Dear colleague, a carrier that exchanges energy with its surroundings has two reasonable specific heats, and at low temperature they can differ even in sign. The first follows from the carrier's mean kinetic energy, the second from the partition function of carrier plus surroundings divided by that of the surroundings alone. Below I derive both for a free particle with Drude damping and then evaluate them for a model carrier in a one-dimensional semiconductor channel.

\section*{1. Premises and conventions}

The carrier has mass $m$, position $q$ and momentum $p$, and moves on a line without a potential. Its surroundings, the bath, are harmonic oscillators with masses $m_i$, frequencies $\omega_i$, positions $x_i$ and momenta $p_i$. The Hamiltonian is
\begin{equation}
H=\frac{p^2}{2m}+\sum_i\left[\frac{p_i^2}{2m_i}+\frac{m_i\omega_i^2}{2}(x_i-q)^2\right]. \label{H}
\end{equation}
A common shift of $q$ and all $x_i$ leaves $H$ unchanged, so the coupling creates no potential for the carrier. The bath alone, with Hamiltonian $H_B$, is the sum in \eqref{H} at $q=0$. Carrier and bath together are in canonical equilibrium at temperature $T$, and $\beta=1/(k_BT)$. The carrier's position is counted over a length $L$ of an unbounded line, and $L$ does not depend on $T$.

To see what damping this Hamiltonian contains, put $y_i=q-x_i$. The bath equation $\ddot x_i=\omega_i^2y_i$ becomes $\ddot y_i+\omega_i^2y_i=\ddot q$. Its solution, after one integration by parts, is
\begin{equation}
y_i(t)=y_i(0)\cos\omega_it-\frac{\dot x_i(0)}{\omega_i}\sin\omega_it+\int_0^t\cos[\omega_i(t-s)]\,\dot q(s)\,ds .
\end{equation}
Let the bath start in equilibrium around the carrier, so that the means of $y_i(0)$ and $\dot x_i(0)$ vanish. Under an external force $f$ the mean velocity $v$ then obeys
\begin{equation}
m\dot v+m\int_0^t\gamma(t-s)\,v(s)\,ds=f,\qquad
\gamma(t)=\frac1m\sum_i m_i\omega_i^2\cos\omega_it . \label{kernel}
\end{equation}
The Laplace transform of the damping kernel is
\begin{equation}
\hat\gamma(z)=\int_0^\infty e^{-zt}\gamma(t)\,dt=\frac1m\sum_i m_i\omega_i^2\,\frac{z}{z^2+\omega_i^2}. \label{laplace}
\end{equation}
Drude damping is the continuum limit in which
\begin{equation}
\frac1m\sum_i m_i\omega_i^2\,\delta(\omega-\omega_i)\;\to\;\frac{2\gamma}{\pi}\,\frac{\omega_D^2}{\omega^2+\omega_D^2}.
\end{equation}
Integration over $\omega$ gives
\begin{equation}
\gamma(t)=\gamma\omega_De^{-\omega_Dt},\qquad \hat\gamma(z)=\frac{\gamma\omega_D}{z+\omega_D}. \label{drude}
\end{equation}
Here $\gamma$ without an argument is the damping rate at zero frequency, and $1/\omega_D$ is the memory time of the bath. The continuum limit is taken before any limit of low temperature.

\section*{2. The reduced partition function}

Let $Z_{\rm tot}$ and $Z_B$ be the partition functions of $H$ and $H_B$. The reduced partition function is $Z=Z_{\rm tot}/Z_B$. I write $Z_{\rm tot}$ as an integral over paths in imaginary time $\tau$ with period $\hbar\beta$, and expand them as
\begin{equation}
q(\tau)=\sum_{n=-\infty}^{\infty}q_ne^{i\nu_n\tau},\qquad \nu_n=\frac{2\pi n k_BT}{\hbar},\qquad q_{-n}=q_n^* ,
\end{equation}
with the same expansion for each $x_i$. The Euclidean action becomes
\begin{equation}
S=\hbar\beta\sum_n\left\{\frac m2\nu_n^2|q_n|^2+\sum_i\frac{m_i}{2}\left[\nu_n^2|x_{i,n}|^2+\omega_i^2|x_{i,n}-q_n|^2\right]\right\}.
\end{equation}
Completing the square in $x_{i,n}$ turns the square bracket into
\begin{equation}
(\nu_n^2+\omega_i^2)\left|x_{i,n}-\frac{\omega_i^2q_n}{\nu_n^2+\omega_i^2}\right|^2+\frac{\omega_i^2\nu_n^2}{\nu_n^2+\omega_i^2}|q_n|^2 .
\end{equation}
A shift of $x_{i,n}$ removes $q_n$ from the first term, whose integral over all bath paths is then $Z_B$. By \eqref{laplace}, the second terms add up to a damping term for the carrier:
\begin{equation}
S_{\rm eff}=\hbar\beta\sum_n\frac m2\left[\nu_n^2+|\nu_n|\hat\gamma(|\nu_n|)\right]|q_n|^2 .
\end{equation}
The mode $n=0$ does not appear in $S_{\rm eff}$, and its integral gives the factor $L$, as it does without damping. For each $n\ge1$ there is a Gaussian integral over the real and imaginary parts of $q_n$. It is inversely proportional to the bracket. Relative to the undamped particle of the same mass, the mode therefore contributes the factor $\nu_n^2/[\nu_n^2+\nu_n\hat\gamma(\nu_n)]$.

The undamped particle has
\begin{equation}
Z_0=L\int_{-\infty}^{\infty}\frac{dp}{2\pi\hbar}\,e^{-\beta p^2/2m}=L\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{1/2}.
\end{equation}
The reduced partition function is thus
\begin{equation}
Z=L\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{1/2}\prod_{n=1}^\infty\frac{\nu_n}{\nu_n+\hat\gamma(\nu_n)} . \label{Z}
\end{equation}

A bath of one oscillator checks this formula. The Hamiltonian then separates into a free centre of mass with $M=m+m_1$ and a relative oscillation with $\Omega=\omega_1\sqrt{M/m}$. Direct counting gives
\begin{equation}
\frac{Z_{\rm tot}}{Z_B}=L\left(\frac{Mk_BT}{2\pi\hbar^2}\right)^{1/2}\frac{\sinh(\hbar\omega_1/2k_BT)}{\sinh(\hbar\Omega/2k_BT)} .
\end{equation}
In \eqref{Z} the factors are $(\nu_n^2+\omega_1^2)/(\nu_n^2+\Omega^2)$. With $\sinh x=x\prod_{n\ge1}(1+x^2/\pi^2n^2)$ their product is $(\Omega/\omega_1)$ times the same ratio of hyperbolic sines. Since $\Omega/\omega_1=\sqrt{M/m}$, the two results agree.

\section*{3. Two energies from one function}

The first energy is the mean kinetic energy $E=\langle p^2\rangle/2m$ in the joint equilibrium. In $H$ the mass $m$ enters through $p^2/2m$ alone if all $m_i$ and $\omega_i$ are held fixed. Hence $\partial H/\partial m=-p^2/2m^2$, and
\begin{equation}
m\,\frac{\partial\ln Z_{\rm tot}}{\partial m}=-\beta m\left\langle\frac{\partial H}{\partial m}\right\rangle=\beta E .
\end{equation}
$Z_B$ does not depend on $m$, so $\ln Z$ has the same derivative. By \eqref{laplace}, the product $m\hat\gamma$ is fixed during this differentiation. Each factor in \eqref{Z} reads $m\nu_n/(m\nu_n+m\hat\gamma)$, and therefore
\begin{equation}
E=k_BT\left[\frac12+\sum_{n=1}^\infty\frac{\hat\gamma(\nu_n)}{\nu_n+\hat\gamma(\nu_n)}\right]. \label{E}
\end{equation}

The second energy is the one that thermodynamics assigns to $Z$:
\begin{equation}
U=-\frac{\partial\ln Z}{\partial\beta}=\langle H\rangle-\langle H_B\rangle_B , \label{U}
\end{equation}
where $\langle\cdot\rangle_B$ is the equilibrium mean for the bath alone. Each $\nu_n$ is proportional to $1/\beta$, so $-\partial/\partial\beta$ acts on a function of $\nu_n$ as $k_BT\,\nu_n\,\partial/\partial\nu_n$. This yields
\begin{equation}
U=k_BT\left[\frac12+\sum_{n=1}^\infty\frac{\hat\gamma(\nu_n)-\nu_n\hat\gamma'(\nu_n)}{\nu_n+\hat\gamma(\nu_n)}\right]. \label{Usum}
\end{equation}
The two energies differ by the term with $\hat\gamma'$. According to \eqref{U}, this difference is the energy of bath and coupling in the presence of the carrier, minus the energy of the bath without it.  The corresponding specific heats, at fixed $L$, are
\begin{equation}
C_E=\frac{dE}{dT},\qquad C_Z=\frac{dU}{dT}.
\end{equation}

\section*{4. Closed forms for Drude damping}

With \eqref{drude} the factors of the product become
\begin{equation}
\frac{\nu_n}{\nu_n+\hat\gamma(\nu_n)}=\frac{\nu_n(\nu_n+\omega_D)}{(\nu_n+\lambda_1)(\nu_n+\lambda_2)},\qquad
\lambda_1+\lambda_2=\omega_D,\quad \lambda_1\lambda_2=\gamma\omega_D . \label{roots}
\end{equation}
The numbers $\lambda_{1,2}$ are both positive for $\omega_D\ge4\gamma$. For $\omega_D<4\gamma$ they are complex conjugates with real part $\omega_D/2$. I measure all rates in units of $\nu_1$:
\begin{equation}
a=\frac{\hbar\lambda_1}{2\pi k_BT},\qquad b=\frac{\hbar\lambda_2}{2\pi k_BT},\qquad w=\frac{\hbar\omega_D}{2\pi k_BT}=a+b . \label{abw}
\end{equation}
Because $w=a+b$, the infinite product converges, and the product formula of the gamma function gives
\begin{equation}
\prod_{n=1}^\infty\frac{n(n+w)}{(n+a)(n+b)}=\frac{\Gamma(1+a)\Gamma(1+b)}{\Gamma(1+w)} .
\end{equation}
Let $\psi$ be the logarithmic derivative of $\Gamma$. Since $a$, $b$ and $w$ are proportional to $1/T$, the relation $U=k_BT^2\,\partial\ln Z/\partial T$ leads to
\begin{equation}
U=k_BT\left[\frac12-a\psi(1+a)-b\psi(1+b)+w\psi(1+w)\right].
\end{equation}
One more derivative is needed. For a function $g(a)$ one has $d[Tg(a)]/dT=g-ag'$. With $g=-a\psi(1+a)$ the terms in $\psi$ cancel and $a^2\psi'(1+a)$ remains. Applied to all three terms, this gives
\begin{equation}
\frac{C_Z}{k_B}=\frac12+a^2\psi'(1+a)+b^2\psi'(1+b)-w^2\psi'(1+w). \label{CZ}
\end{equation}

For the kinetic energy, the summand in \eqref{E} is $ab/[(n+a)(n+b)]$. Partial fractions and the series of $\psi$ give
\begin{equation}
E=k_BT\left\{\frac12+\frac{ab}{a-b}\left[\psi(1+a)-\psi(1+b)\right]\right\}.
\end{equation}
The prefactor $ab/(a-b)$ is proportional to $1/T$, so $T$ times the prefactor is constant. The derivative acts on the $\psi$ functions alone:
\begin{equation}
\frac{C_E}{k_B}=\frac12-\frac{ab}{a-b}\left[a\psi'(1+a)-b\psi'(1+b)\right]. \label{CE}
\end{equation}
For $a=b$ the right-hand side is understood as its limit. Equations \eqref{CZ} and \eqref{CE} hold at every temperature $T>0$ within the premises.

\section*{5. Low temperature}

As $T\to0$ the quantities $a$, $b$ and $w$ grow without bound along fixed rays in the right half-plane. There the asymptotic expansion
\begin{equation}
\psi'(1+z)=\frac1z-\frac1{2z^2}+\frac1{6z^3}+O(z^{-5})
\end{equation}
applies. In \eqref{CZ} it gives
\begin{equation}
\frac{C_Z}{k_B}=\frac12+(a+b-w)-\frac12-\frac12+\frac12+\frac16\left(\frac1a+\frac1b-\frac1w\right)+O(T^3).
\end{equation}
The linear terms cancel because $w=a+b$, and the constants add up to zero. From \eqref{roots} and \eqref{abw},
\begin{equation}
\frac1a+\frac1b=\frac{w}{ab}=\frac{2\pi k_BT}{\hbar\gamma},\qquad \frac1w=\frac{2\pi k_BT}{\hbar\omega_D},
\end{equation}
and so
\begin{equation}
C_Z=\frac{\pi}{3}\,k_B\,\frac{k_BT}{\hbar\gamma}\left(1-\frac{\gamma}{\omega_D}\right)+O(T^3). \label{CZlow}
\end{equation}

In \eqref{CE} the same expansion gives
\begin{equation}
a\psi'(1+a)-b\psi'(1+b)=\frac{a-b}{2ab}-\frac{(a-b)(a+b)}{6a^2b^2}+\dots
\end{equation}
The first term cancels the $\frac12$ in \eqref{CE}, and the second leaves $(a+b)/(6ab)$. Therefore
\begin{equation}
C_E=\frac{\pi}{3}\,k_B\,\frac{k_BT}{\hbar\gamma}+O(T^3). \label{CElow}
\end{equation}
Both specific heats vanish as $T\to0$, with different slopes. The slope of $C_E$ is positive. The slope of $C_Z$ is negative when $\gamma>\omega_D$, that is, when the damping rate exceeds the inverse memory time. The difference of the leading terms,
\begin{equation}
C_Z-C_E=-\frac{\pi}{3}\,k_B\,\frac{k_BT}{\hbar\omega_D}+O(T^3),
\end{equation}
does not contain $\gamma$.

\section*{6. High temperature}

For $T\to\infty$ the quantities $a$, $b$ and $w$ tend to zero, and $\psi'(1)=\pi^2/6$. With $a^2+b^2-w^2=-2ab$ and $ab=\hbar^2\gamma\omega_D/(2\pi k_BT)^2$, the first corrections are
\begin{equation}
\frac{C_E}{k_B}=\frac12-\frac{\hbar^2\gamma\omega_D}{24(k_BT)^2}+\dots,\qquad
\frac{C_Z}{k_B}=\frac12-\frac{\hbar^2\gamma\omega_D}{12(k_BT)^2}+\dots \label{high}
\end{equation}
Both routes thus reach the classical value $k_B/2$, and the leading deviation of $C_Z$ is twice that of $C_E$.

\section*{7. What a negative value means}

Equation \eqref{U} gives $C_Z=C_{\rm tot}-C_B$, where $C_{\rm tot}$ and $C_B$ are the heat capacities of carrier plus bath and of the bath alone. For any bath with finitely many oscillators, each of the two is positive, because a canonical heat capacity equals the energy variance divided by $k_BT^2$. Their difference has no such bound. A negative $C_Z$ states that adding the carrier lowers the heat capacity of the whole, and it implies no instability.

For your measurement this fixes which quantity to compare. If you record the heat capacity of the model system with the carrier and subtract that of the same bath without it, you obtain $C_Z$. If you determine the momentum variance of the carrier as a function of temperature and differentiate $\langle p^2\rangle/2m$, you obtain $C_E$.

\section*{8. A carrier in a semiconductor channel}

Take a single carrier in a one-dimensional channel of a doped semiconductor, described by \eqref{H} and \eqref{drude}. I assume an effective mass of $0.2$ free-electron masses, a mobility of $400$ cm$^2$/(V\,s) and a bath cutoff $\hbar\omega_D=3$ meV. These are parameters of the model, and so are the results.

The damping rate follows from the mobility $\mu$. For a constant force $f=eF$, with elementary charge $e$ and field strength $F$, the Laplace transform of \eqref{kernel} with $v(0)=0$ is
\begin{equation}
\hat v(z)=\frac{eF}{m\,z\,[z+\hat\gamma(z)]} .
\end{equation}
The poles other than $z=0$ lie at $-\lambda_{1,2}$, with negative real parts, so the velocity settles at $eF/(m\gamma)$. Hence
\begin{equation}
\mu=\frac{e}{m\gamma},\qquad \gamma=\frac{e}{m\mu},
\end{equation}
and the assumed values give $\hbar\gamma=14.5$ meV. This exceeds $\hbar\omega_D$, so the model carrier lies in the regime of negative slope.

At $T=1$ K the thermal energy is $k_BT=0.0862$ meV. The leading terms \eqref{CElow} and \eqref{CZlow} and the closed forms \eqref{CE} and \eqref{CZ} can be compared directly. The last column gives the closed forms at $300$ K.

\begin{center}
\begin{tabular}{lccc}
 & leading term, $1$ K & closed form, $1$ K & closed form, $300$ K\\
\hline
$C_E/k_B$ & $0.0062$ & $0.0063$ & $0.4974$\\
$C_Z/k_B$ & $-0.0238$ & $-0.0236$ & $0.4948$
\end{tabular}
\end{center}

At the lower temperature the kinetic energy of the carrier rises on heating, while the heat capacity of the whole is smaller with the carrier than without it. At the higher temperature both values are positive. Since \eqref{CZ} is continuous in $T$, the carrier's contribution $C_Z$ passes through zero somewhere between the two temperatures.

Where does $C_Z$ change sign, and does $C_E$ ever follow it below zero? The figure shows the closed forms \eqref{CE} and \eqref{CZ} against temperature, with the effective mass fixed at 0.2 free-electron masses, the mobility at 400 cm$^2$/(V\,s) and $\hbar\omega_D$ at 3 meV. On heating, $C_Z$ first falls to a minimum and then crosses zero between 10 K and 20 K, while $C_E$ stays positive over the whole range shown.

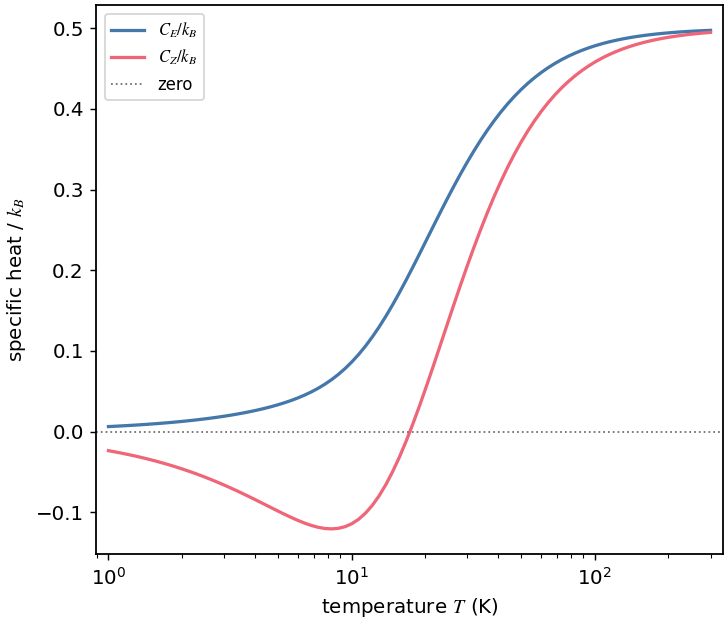

